# Drain current of an AlN/GaN HEMT with degenerate subband charge control

The drain current of a high-electron-mobility transistor follows from two relations: how the gate sets the electron density, and how a gradient of the quasi-Fermi level drives that density along the channel. When the barrier is thin, the energy needed to place electrons in the quantum well enters the first relation. The six problems below derive the current with this energy included and apply it to a model transistor with a 3 nm AlN barrier.

## Conventions and premises

- The elementary charge is $q>0$, and band diagrams show electron energy. The coordinate $x$ runs from the source end of the channel, $x=0$, to the drain end, $x=L$. The coordinate $z$ runs from the interface into the GaN.
- $n(x)$ is the electron density per area. Its values at the source and drain ends are $n_s$ and $n_d$.
- The electron quasi-Fermi level is $-qV(x)$, with $V(0)=0$ and $V(L)=V_D$. The gate Fermi level is $-qV_G$. These voltages refer to the channel ends, so contact resistances lie outside the model.
- $E_F$ is the height of the quasi-Fermi level above the GaN conduction-band edge at the interface.
- The drain current $I$ is positive when conventional current enters the drain. The gate width is $W$.
- The electrostatics is solved along $z$ separately at each $x$ (gradual channel). The barrier has thickness $d$, permittivity $\varepsilon_b$, no space charge and capacitance per area $C_b=\varepsilon_b/d$. The field vanishes in the GaN below the electrons.
- The electrons have one isotropic parabolic valley of mass $m$, spin degeneracy 2 and constant mobility $\mu$. The state is steady, and no current flows through the gate.

## Problem 1: From gate voltage to density

A fixed polarisation charge $\sigma$ per area sits at the AlN/GaN interface. The gate has barrier height $\phi_B$ (an energy), and the conduction band of AlN lies $\Delta E_c$ above that of GaN. Find the relation between $n$, $V_G$ and $V$.

**Solution.** Apply Gauss's law between the barrier and the field-free GaN. With the field $\mathcal E_b$ counted positive along $+z$,

$$0-\varepsilon_b\mathcal E_b=\sigma-qn,\qquad \mathcal E_b=\frac{qn-\sigma}{\varepsilon_b}.$$

The electron energy rises along $z$ with slope $q\mathcal E_b$. Across the barrier it therefore changes by $q(qn-\sigma)/C_b$.

The AlN band edge is at $-qV_G+\phi_B$ next to the gate and at $-qV-E_F+\Delta E_c$ next to the GaN. Equating their difference to the change just found gives

$$-qV-E_F+\Delta E_c+qV_G-\phi_B=\frac{q(qn-\sigma)}{C_b}.$$

Collect the constants in $qV_T=\phi_B-\Delta E_c-q\sigma/C_b$. Then

$$u\equiv q(V_G-V_T-V)=\frac{q^2n}{C_b}+E_F(n).$$

The energy $u$ is shared between charging the barrier capacitor and raising the Fermi level in the well.

## Problem 2: The lowest subband

Treat the well as a triangle with an impenetrable wall at $z=0$ and the interface field throughout. Show that its lowest level is $\gamma n^{2/3}$ and find $\gamma$.

**Solution.** Just inside the GaN, Gauss's law gives the field $qn/\varepsilon_s$, where $\varepsilon_s$ is the permittivity of GaN. The force constant of the triangle is $f=q^2n/\varepsilon_s$, and

$$-\frac{\hbar^2}{2m}\psi''+fz\,\psi=E\psi,\qquad \psi(0)=0.$$

Choose the length $\ell=(\hbar^2/2mf)^{1/3}$, for which $\hbar^2/(2m\ell^2)=f\ell$. With $s=z/\ell$ and $E=a f\ell$ the equation becomes

$$-\frac{d^2\psi}{ds^2}+s\psi=a\psi.$$

The solution that decays at large $s$ is $\mathrm{Ai}(s-a)$. The wall requires $\mathrm{Ai}(-a)=0$, whose first two roots are $a_1=$ 2.3381 and $a_2=$ 4.0879. Since $f\ell=(\hbar^2f^2/2m)^{1/3}$,

$$E_j=\gamma_j n^{2/3},\qquad \gamma_j=a_j\left(\frac{\hbar^2q^4}{2m\varepsilon_s^2}\right)^{1/3}.$$

The lowest level has $\gamma\equiv\gamma_1$. The exponent $2/3$ arises because the level scales as $f^{2/3}$ and $f$ is proportional to $n$.

## Problem 3: Filling the subband

Find $E_F(n)$ for one occupied subband. State the conditions on temperature $T$ and density under which the degenerate form applies.

**Solution.** In two dimensions the number of states per area with wave number below $k$ is $2\pi k^2/(2\pi)^2=k^2/2\pi$. With $k^2=2m\epsilon/\hbar^2$ this is $D\epsilon$, where

$$D=\frac{m}{\pi\hbar^2}$$

is the density of states per area and energy. Let $\eta=E_F-E_1$. Integrating the Fermi function over the subband gives

$$n=D\int_0^\infty\frac{d\epsilon}{1+e^{(\epsilon-\eta)/k_BT}}=Dk_BT\ln\!\left(1+e^{\eta/k_BT}\right).$$

Solving for $\eta$,

$$\eta=\frac nD+k_BT\ln\!\left(1-e^{-n/(Dk_BT)}\right).$$

For $n\gg Dk_BT$ the logarithm tends to zero. The degenerate law is then

$$E_F=\gamma n^{2/3}+\frac nD.$$

At zero temperature the second subband stays empty while $E_F<\gamma_2n^{2/3}$. This means $n/D<(\gamma_2-\gamma)n^{2/3}$, or

$$n<n_2\equiv\left[(\gamma_2-\gamma)D\right]^3.$$

At finite temperature the gap $g(n)=(\gamma_2-\gamma)n^{2/3}-n/D$ must also be large compared with $k_BT$.

## Problem 4: The closed drain current

Derive $I$ in terms of $n_s$ and $n_d$.

**Solution.** The gradient of the quasi-Fermi level drives both drift and diffusion. The sheet current density along $+x$ is $\mu n\,d(-qV)/dx$. The drain current flows along $-x$, so

$$I=\mu Wqn\frac{dV}{dx}.$$

In the steady state without gate current, $I$ is the same at every $x$. Integrating over the channel gives

$$IL=\mu W\int_0^{V_D}qn\,dV.$$

At fixed $V_G$, the charge-control relation of Problem 1 gives

$$q\,dV=-du=-\left(\frac{q^2}{C_b}+\frac{dE_F}{dn}\right)dn,\qquad \frac{dE_F}{dn}=\frac23\gamma n^{-1/3}+\frac1D.$$

The bracket is positive, so each $V$ corresponds to one $n$, and the integration variable can be changed. The minus sign exchanges the limits:

$$IL=\mu W\int_{n_d}^{n_s}\left(\frac{q^2n}{C_b}+\frac23\gamma n^{2/3}+\frac nD\right)dn.$$

The middle term integrates to $\frac23\cdot\frac35\gamma n^{5/3}=\frac25\gamma n^{5/3}$. Hence

$$\boxed{I=\frac{\mu W}{L}\left[F(n_s)-F(n_d)\right]},\qquad F(n)=\frac{q^2n^2}{2C_b}+\frac25\gamma n^{5/3}+\frac{n^2}{2D}.$$

$F$ is an energy per area. The end densities follow from

$$u(n_s)=q(V_G-V_T),\qquad u(n_d)=q(V_G-V_T-V_D).$$

**Second route.** Integration by parts avoids the derivative of $E_F$:

$$\frac{IL}{\mu W}=\int_{u_d}^{u_s}n\,du=n_su_s-n_du_d-\int_{n_d}^{n_s}u(n)\,dn.$$

For the subband term this gives $\gamma n^{5/3}-\frac35\gamma n^{5/3}=\frac25\gamma n^{5/3}$, in agreement with the boxed result.

**Density profile.** Stopping the integration at $x$ instead of $L$ gives $F(n(x))=F(n_s)-(x/L)[F(n_s)-F(n_d)]$. Thus $F$, rather than $n$, falls linearly along the channel.

## Problem 5: Low-frequency small-signal conductances

Find the transconductance $g_m=(\partial I/\partial V_G)_{V_D}$ and the output conductance $g_d=(\partial I/\partial V_D)_{V_G}$ from the static current.

**Solution.** Problem 4 shows that $dF/dn=n\,du/dn$, and therefore $dF/du=n$. A change of $V_G$ shifts both $u_s$ and $u_d$ by $q\,dV_G$. A change of $V_D$ shifts $u_d$ by $-q\,dV_D$ and leaves $u_s$ unchanged. Therefore

$$g_m=\frac{\mu Wq}{L}(n_s-n_d),\qquad g_d=\frac{\mu Wq}{L}n_d.$$

The parameters $C_b$, $\gamma$ and $D$ enter these conductances through the end densities. The sum $g_m+g_d=\mu Wqn_s/L$ depends on the source-end density alone.

## Problem 6: A model transistor with a thin AlN barrier

An AlN/GaN transistor at 300 K has a barrier of 3 nm, a gate width of 100 µm and a channel length of 2 µm. The bias is $V_G-V_T=$ 2 V and $V_D=$ 1 V. Find the end densities, the current and the conductances, and check the premises on subband filling.

**Inputs.** The static relative permittivities along $c$ are 9.21 for AlN (compiled value, Feneberg 2013) and 10.4 for GaN (compiled value, Ioffe Institute). These bulk values are used for the layers. The effective mass is assumed to be 0.2 free-electron masses, and the mobility is assumed to be 1000 cm²/(V s). The results below belong to this model.

**Solution.** The barrier capacitance is $C_b=$ 0.0272 F/m². Measure density in units of $n_0=$ 10¹³ cm⁻² and write $\nu=n/n_0$. The charge-control relation becomes

$$u=A_C\nu+A_1\nu^{2/3}+A_D\nu,$$

with these coefficients:

| Coefficient | Meaning | Value (eV) |
|---|---|---|
| $A_C=q^2n_0/C_b$ | barrier charging | 0.589 |
| $A_1=\gamma n_0^{2/3}$ | lowest subband | 0.419 |
| $A_D=n_0/D$ | subband filling | 0.120 |

Solving for $u_s=$ 2 eV and $u_d=$ 1 eV gives

- $n_s=$ 1.91 × 10¹³ cm⁻²
- $n_d=$ 8.71 × 10¹² cm⁻²

**Current.** In the scaled variable,

$$F=n_0\left[\frac{A_C+A_D}{2}\nu^2+\frac25A_1\nu^{5/3}\right].$$

The three terms of $F(n_s)-F(n_d)$, multiplied by $\mu W/L$, contribute as follows:

| Term | Contribution to $I$ (A) |
|---|---|
| barrier charging | 0.0682 |
| lowest subband | 0.0288 |
| subband filling | 0.0139 |
| **total** | **0.111** |

The conductances are $g_m=$ 0.0832 A/V and $g_d=$ 0.0698 A/V.

**Effect of the Fermi energy.** Setting $E_F=0$ in the charge control at the same voltages gives $qn=C_b(V_G-V_T-V)$ and

$$I_0=\frac{\mu WC_b}{2L}\left[(V_G-V_T)^2-(V_G-V_T-V_D)^2\right].$$

Its value is 0.204 A, which is 1.84 times the current found above. The sign of the difference follows from $E_F>0$: at each $V$, part of $u$ is spent in the well, and the density is lower than $C_b(V_G-V_T-V)/q$.

The plot below shows both currents against the drain voltage for the 3 nm barrier at $V_G-V_T=$ 2 V. The current with the Fermi energy included stays below $I_0$ at every nonzero drain voltage shown, and the difference between them grows with $V_D$.

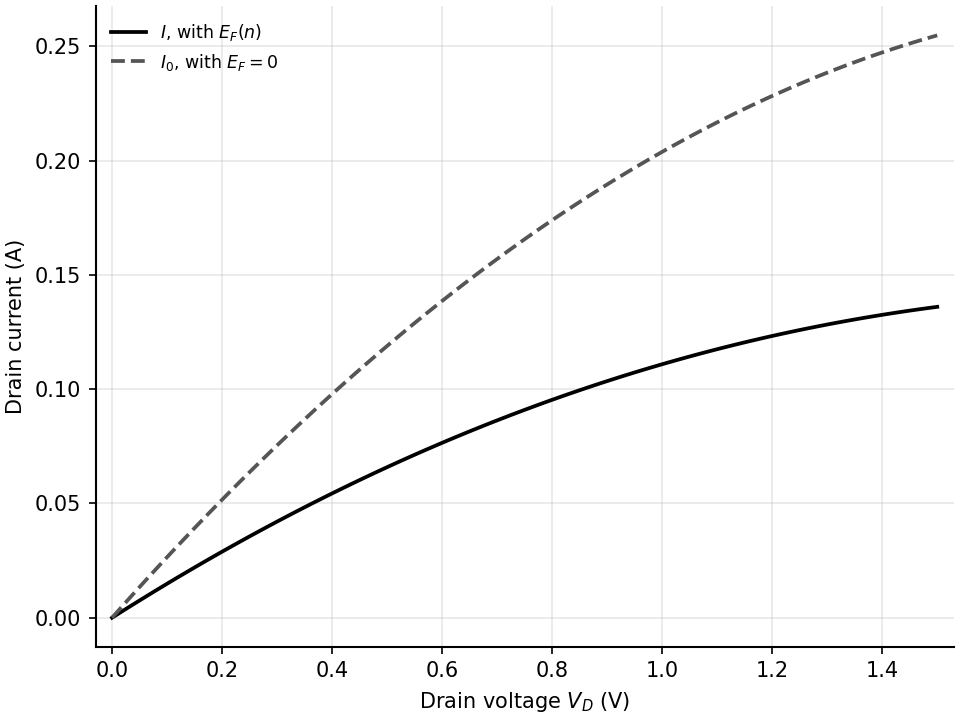

**Check of the second subband.** The zero-temperature limit is $n_2=$ 1.80 × 10¹⁴ cm⁻², above both end densities. The gap $g$ is 254 meV at the source end and 182 meV at the drain end, while $k_BT=$ 25.9 meV. Because $g(n)$ is concave, its smallest value in the channel is the one at the drain end. The density is also lowest there, so the relative occupation of the second subband is largest there. Evaluated with the levels of the one-subband solution, it is 2.2 × 10⁻⁴ of $n_d$.

**Check of degeneracy.** At the drain end $n_d/(Dk_BT)=$ 4.03. Replacing $n/D$ by the finite-temperature $\eta$ of Problem 3, solving again for both end densities at the same voltages and using the second route of Problem 4 changes the current by 0.0071 percent. Within the one-subband model, the degenerate law therefore reproduces the finite-temperature current at this bias to better than one part in a thousand.